Appendix: Closed solution of the direct-impact, defect-stimulated model of amorphisation

A1. Statement and conventions

Let f be the amorphous fraction of a thin layer at a fixed depth in an implanted crystal, and let Φ be the fluence, the number of ions received per unit area. The layer starts crystalline, so f(0) = 0. Amorphous material forms in two ways. A direct impact amorphises crystalline material without help from earlier damage, with cross section σₐ. A stimulated event amorphises crystalline material with the help of amorphous material already present, with cross section σₛ multiplied by f. Both act on the crystalline fraction 1 − f, which gives the rate law

df/dΦ = (σₐ + σₛ f)(1 − f). (1)

Both cross sections are positive constants. Two abbreviations are used throughout:

σ = σₐ + σₛ, E = exp(σΦ).

The result to be derived is

f = 1 − σ/(σₛ + σₐ E). (2)

A curve is called sigmoidal here if it is convex from Φ = 0 up to a positive fluence and concave beyond it. The second part of the result is that (2) is sigmoidal if and only if σₛ > σₐ. Its inflection then lies at

fᵢ = (σₛ − σₐ)/(2σₛ), Φᵢ = ln(σₛ/σₐ)/σ. (3)

The numbers below belong to a model layer that represents Si ions entering 4H-SiC at 150 K. Its cross sections are assumed: σₐ = 0.1 nm² and σₛ = 0.6 nm², a ratio σₛ/σₐ of 6. The temperature is held fixed, and the two cross sections are assumed constant during the implant. The fluences and fractions that follow are results of this model layer.

A2. First route: separation of variables

The right side of (1) is a polynomial in f, so one solution passes through each starting value. The constant f = 1 is itself a solution. The solution that starts at f = 0 therefore cannot reach 1 at a finite fluence. For 0 ≤ f < 1 both factors in (1) are positive, so f rises steadily and division by the right side is allowed:

df/[(σₐ + σₛ f)(1 − f)] = dΦ. (4)

The left side splits into partial fractions:

1/[(σₐ + σₛ f)(1 − f)] = (1/σ) [σₛ/(σₐ + σₛ f) + 1/(1 − f)]. (5)

To verify this, put the bracket over the common denominator. Its numerator is σₛ(1 − f) + σₐ + σₛ f = σₐ + σₛ = σ, and the prefactor 1/σ cancels it.

Integration of (4) from the state f = 0 at zero fluence to the state f at fluence Φ gives

ln[(σₐ + σₛ f)/σₐ] − ln(1 − f) = σΦ. (6)

Both logarithms vanish at f = 0, as the initial condition demands. Exponentiation and multiplication by σₐ(1 − f) give

σₐ + σₛ f = σₐ(1 − f)E.

Collect the terms in f on the left:

f(σₛ + σₐ E) = σₐ(E − 1).

Hence f = σₐ(E − 1)/(σₛ + σₐ E). The numerator equals (σₛ + σₐ E) − σ, so division by the denominator gives (2).

Equation (6) also gives the fluence needed for a chosen amorphous fraction:

Φ(f) = (1/σ) ln[(1 + σₛ f/σₐ)/(1 − f)]. (7)

For σₛ = 0 this becomes Φ(f) = −ln(1 − f)/σₐ, the law of direct impacts without stimulation. In the model layer the two fluences are:

f = 0.1: 8.22 × 10¹³ cm⁻² with stimulation, 1.05 × 10¹⁴ cm⁻² without
f = 0.5: 2.97 × 10¹⁴ cm⁻² with stimulation, 6.93 × 10¹⁴ cm⁻² without
f = 0.9: 5.94 × 10¹⁴ cm⁻² with stimulation, 2.30 × 10¹⁵ cm⁻² without
f = 0.99: 9.35 × 10¹⁴ cm⁻² with stimulation, 4.61 × 10¹⁵ cm⁻² without

The inflection follows from the rate law. Differentiate (1) with respect to Φ and use the chain rule:

d²f/dΦ² = [σₛ(1 − f) − (σₐ + σₛ f)] df/dΦ = (σₛ − σₐ − 2σₛ f) df/dΦ. (8)

The factor df/dΦ is positive, so the bracket sets the sign of the curvature. The bracket equals σₛ − σₐ at zero fluence and falls as f rises. By (7), f passes through every value between 0 and 1.

If σₛ ≤ σₐ, the bracket is negative for every f > 0. The curve is then concave from the start and has no inflection at a positive fluence. If σₛ > σₐ, the bracket starts positive and changes sign once, at f = (σₛ − σₐ)/(2σₛ). This is the first part of (3). Since σₐ is positive, this fraction is smaller than one half.

For the fluence, note that at this point

σₐ + σₛ fᵢ = σ/2, 1 − fᵢ = σ/(2σₛ).

Their ratio is σₛ. Equation (6) therefore reads ln(σₛ/σₐ) = σΦᵢ, which is the second part of (3). The product of the same two quantities is the greatest slope of the curve:

(df/dΦ)ᵢ = σ²/(4σₛ). (9)

The slope at zero fluence is σₐ. In the model layer the inflection lies at fᵢ = 0.417 and Φᵢ = 2.56 × 10¹⁴ cm⁻², and the slope there is 2.04 times the initial slope.

The amorphous fraction f is plotted against the fluence Φ for the model layer and for two weaker stimulated cross sections, σₛ = σₐ and σₛ = 0, with σₐ held at 0.1 nm². The curve of the model layer steepens up to the marked fluence Φᵢ and flattens beyond it, while the other two are concave from the start.

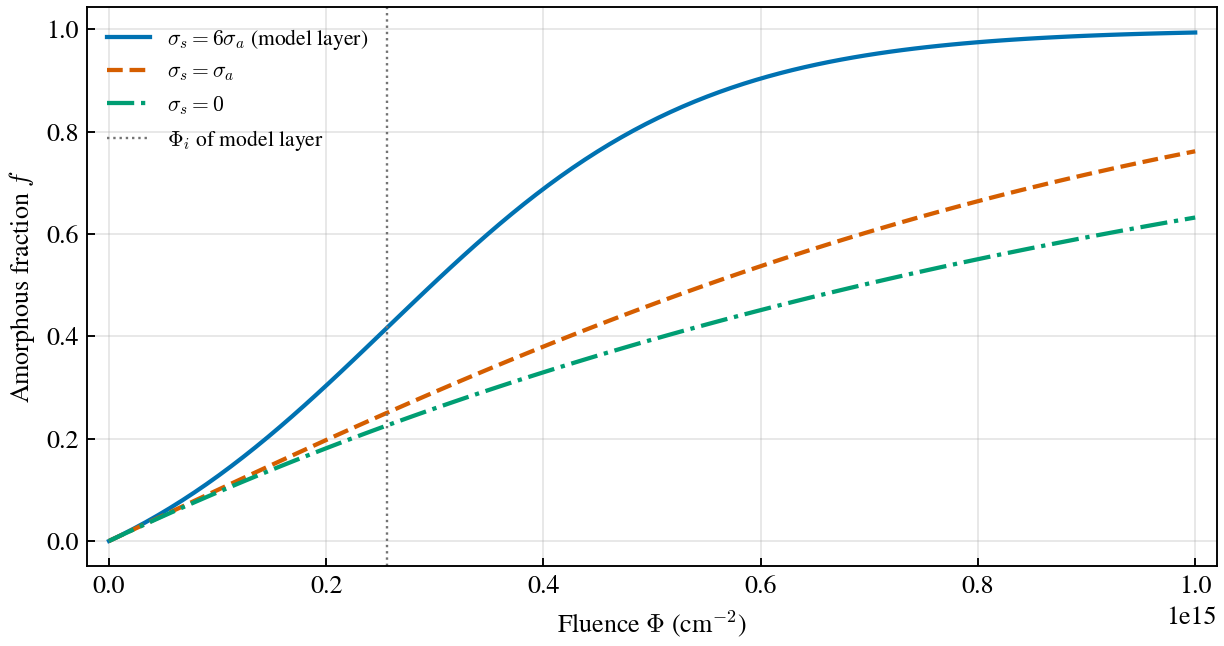

The separated form also tells how much amorphous material each mechanism makes. Direct impacts contribute the integral of σₐ(1 − f) over the fluence. By (1), (1 − f)dΦ = df/(σₐ + σₛ f), so the direct contribution up to the fraction f is

f_direct = (σₐ/σₛ) ln(1 + σₛ f/σₐ). (10)

The stimulated contribution is f − f_direct. As f tends to 1, direct impacts account for a fraction 0.324 of the model layer and stimulated events for a fraction 0.676. Thus less than half of the final amorphous material comes from direct impacts, although they start the process.

A3. Second route: counting the ancestry of a cell

The second route replaces the rate law by a random process for small cells. It shows that the process obeys (1), then finds the crystalline fraction by summing probabilities.

The cell process. Divide the layer into M equal cells, all crystalline at Φ = 0. As the fluence grows, each cell receives two kinds of event, which form independent Poisson processes:

(a) Direct impacts arrive with mean number σₐ per unit fluence. A direct impact makes the cell amorphous.

(b) Stimulation trials arrive with mean number σₛ per unit fluence. At each trial a partner is drawn with equal probability from all M cells. If the partner is amorphous at that fluence, the cell becomes amorphous. If the partner is crystalline, nothing changes.

An amorphous cell stays amorphous. All cells have equal standing, so the probability that a given cell is amorphous equals the expected amorphous fraction of the layer. Its limit for large M is f.

The ancestry. Choose a cell and a fluence Φ, and read the cell's record backwards towards zero fluence. Draw one line for this cell. At each stimulation trial on the line, the state of the partner matters, so start a new line for the partner at that fluence and follow it back to zero as well. Treat trials on the new lines in the same way. The result is a tree whose lines all end at zero fluence.

The chosen cell is crystalline at Φ if and only if no direct impact lies on any line of its tree. Both directions need a proof.

Suppose first that no line carries a direct impact, yet some cell on the tree turned amorphous within its line. Take the earliest such conversion. It was not a direct impact, so it was a trial with an amorphous partner. That partner has its own line in the tree and was converted still earlier, which contradicts the choice of the earliest conversion.

Suppose next that a line carries a direct impact. The cell of that line is then amorphous at the fluence where the line joins its parent line. The trial at the junction leaves the parent cell amorphous. The same step repeats from junction to junction until it reaches the chosen cell.

Independence of the lines. Lines that belong to different cells carry independent events. Two lines can, however, belong to the same cell. Let n be the number of lines at zero fluence, and suppose for the moment that all partner labels are drawn independently. Each of the n(n − 1)/2 pairs of lines then coincides with probability 1/M. Each line splits with mean number σₛ per unit fluence, which gives n the geometric law

P(n) = exp(−σₛΦ)[1 − exp(−σₛΦ)]ⁿ⁻¹.

This is the case σₐ = 0 of equation (14) below. The mean of n(n − 1)/2 under this law is exp(σₛΦ)[exp(σₛΦ) − 1]. The probability of any coincidence is therefore at most

exp(σₛΦ)[exp(σₛΦ) − 1]/M, (11)

which tends to zero for large M at fixed Φ. Without a coincidence, the tree of the finite layer and the tree with independent lines give the same state. Expression (11) thus also bounds the difference between the expected amorphous fraction of M cells and f. For an assumed number of 10⁶ cells in the model layer, the bound at Φᵢ is 1.69 × 10⁻⁵.

The rate law. A crystalline cell turns amorphous in the interval dΦ by a direct impact with probability σₐ dΦ. It meets a stimulation trial with probability σₛ dΦ. The trees of the cell and of its partner are disjoint with a probability that tends to 1, by the same pair count applied to a tree with two roots. In the limit the partner is therefore amorphous with probability f, independently of the state of the cell. The expected fraction obeys df/dΦ = (σₐ + σₛ f)(1 − f), which is (1). Since (1) with f(0) = 0 has one solution, the probability computed next is that solution.

The equations for the tree. Let t be the fluence read backwards from Φ, so that t runs from 0 at the chosen state to Φ at the start of the implant. Let pₙ(t) be the probability that the tree has n lines at depth t and that no direct impact has been met so far. In the interval dt, each line meets an impact with probability σₐ dt and splits with probability σₛ dt. Either event removes the tree from the class counted by pₙ. A split of one of n − 1 lines adds to it. Hence

dpₙ/dt = −nσ pₙ + (n − 1)σₛ pₙ₋₁, (12)

with p₁(0) = 1 and all other pₙ(0) = 0. For n = 1 the last term is absent, and p₁ = exp(−σt). The equations can be solved one after another for n = 2, 3 and so on, so the solution is unique.

Try pₙ = exp(−σt) qⁿ⁻¹, with a function q(t) that does not depend on n. Insert this into (12) for n ≥ 2 and divide by exp(−σt):

−σqⁿ⁻¹ + (n − 1)qⁿ⁻² dq/dt = −nσqⁿ⁻¹ + (n − 1)σₛ qⁿ⁻².

Move the first term to the right and divide by (n − 1)qⁿ⁻², which is allowed for t > 0:

dq/dt = σₛ − σq, q(0) = 0. (13)

The index n has dropped out, so one function q serves all the equations. The solution of (13) is q = (σₛ/σ)[1 − exp(−σt)], and therefore

pₙ(t) = exp(−σt) {(σₛ/σ)[1 − exp(−σt)]}ⁿ⁻¹. (14)

The initial values are met because q(0) = 0.

The sum. The chosen cell is crystalline if its tree reaches t = Φ without a direct impact, whatever its number of lines. The number of lines is finite with probability 1, because the geometric law above sums to 1. With q taken at t = Φ, where 0 < q < 1, the geometric series gives

1 − f = p₁ + p₂ + p₃ + … = exp(−σΦ)/(1 − q). (15)

Multiply numerator and denominator by σE. The numerator becomes σ. The denominator becomes

σE(1 − q) = σE − σₛ(E − 1) = σₛ + σₐ E.

Hence 1 − f = σ/(σₛ + σₐ E), which is (2).

The terms of (15) say how crystalline material survives. The term p₁ counts cells that met neither a direct impact nor a trial. The later terms count cells that met trials, directly or through their partners, while every line stayed free of impacts. At the inflection of the model layer, p₁ = 0.167, p₂ = 0.119 and p₃ = 0.0850. The sum over all n is 0.583, which equals 1 − fᵢ. Among the surviving cells the mean number of lines is 1/(1 − q) = 3.50.

The inflection. In this route it follows from the closed form. Differentiate (2) once:

df/dΦ = σ²σₐE/(σₛ + σₐ E)².

A second differentiation, with dE/dΦ = σE, gives

d²f/dΦ² = σ³σₐE(σₛ − σₐ E)/(σₛ + σₐ E)³. (16)

Every factor except σₛ − σₐ E is positive. This factor starts at σₛ − σₐ and falls without limit as E grows from 1. It changes sign at a positive fluence if and only if σₛ > σₐ, and the change occurs at E = σₛ/σₐ. The logarithm of this condition gives Φᵢ. Inserting it in (2) gives fᵢ = 1 − σ/(2σₛ) = (σₛ − σₐ)/(2σₛ), in agreement with (3).

A4. What each route assumes

The first route takes the rate law as its premise. Its assumptions are:

(i) The state of the layer is described by one number f, a smooth function of the fluence.
(ii) Direct and stimulated events add, and both act on the crystalline fraction.
(iii) The stimulated rate is proportional to f.
(iv) The cross sections σₐ and σₛ are constant during the implant.
(v) No term returns amorphous material to the crystal.
(vi) The layer is crystalline at zero fluence.

This route needs no picture of how amorphous material is arranged in the layer.

The second route derives the rate law from statements about cells. Its assumptions are:

(i) Direct impacts and trials are independent Poisson processes, with the same constant intensities for all cells.
(ii) The partner in a trial is drawn uniformly from the whole layer, so neighbouring cells have no preference.
(iii) One amorphous partner is enough for a successful trial.
(iv) Amorphous cells stay amorphous.
(v) All cells start crystalline.
(vi) The number of cells tends to infinity at fixed fluence.

Assumptions (ii) and (iii) produce the factor σₛ f of the rate law, and assumption (vi) removes correlations between a cell and its partner. In return, this route yields the distribution (14) and the finite-layer bound (11), which the rate law does not contain.

The initial condition can be relaxed in both routes, and the outcomes can be compared. Let the layer enter the implant with an amorphous fraction f₀ < 1. In the first route, the lower limit of the integral of (4) becomes f₀:

(σₐ + σₛ f)/(1 − f) = E(σₐ + σₛ f₀)/(1 − f₀).

Since (σₐ + σₛ f)/(1 − f) = σ/(1 − f) − σₛ, and likewise for f₀, this is

1/(1 − f) = E/(1 − f₀) − (σₛ/σ)(E − 1). (17)

In the second route, let each cell be amorphous at the start with probability f₀, independently of the others. Each of the n lines must then end in a crystalline cell, which multiplies pₙ by (1 − f₀)ⁿ. The sum becomes

1 − f = exp(−σΦ)(1 − f₀)/[1 − q(1 − f₀)],

and its reciprocal is (17) again.

In terms of (7), the additional fluence needed to go from f₀ to f is Φ(f) − Φ(f₀). Earlier damage thus acts as fluence already received. If the model layer enters with f₀ = 0.1, it reaches f = 0.9 after a further 5.12 × 10¹⁴ cm⁻². By (8), the remaining curve is sigmoidal if and only if f₀ < fᵢ. A layer that enters at or above fᵢ follows a concave curve from the first ion, even though σₛ exceeds σₐ.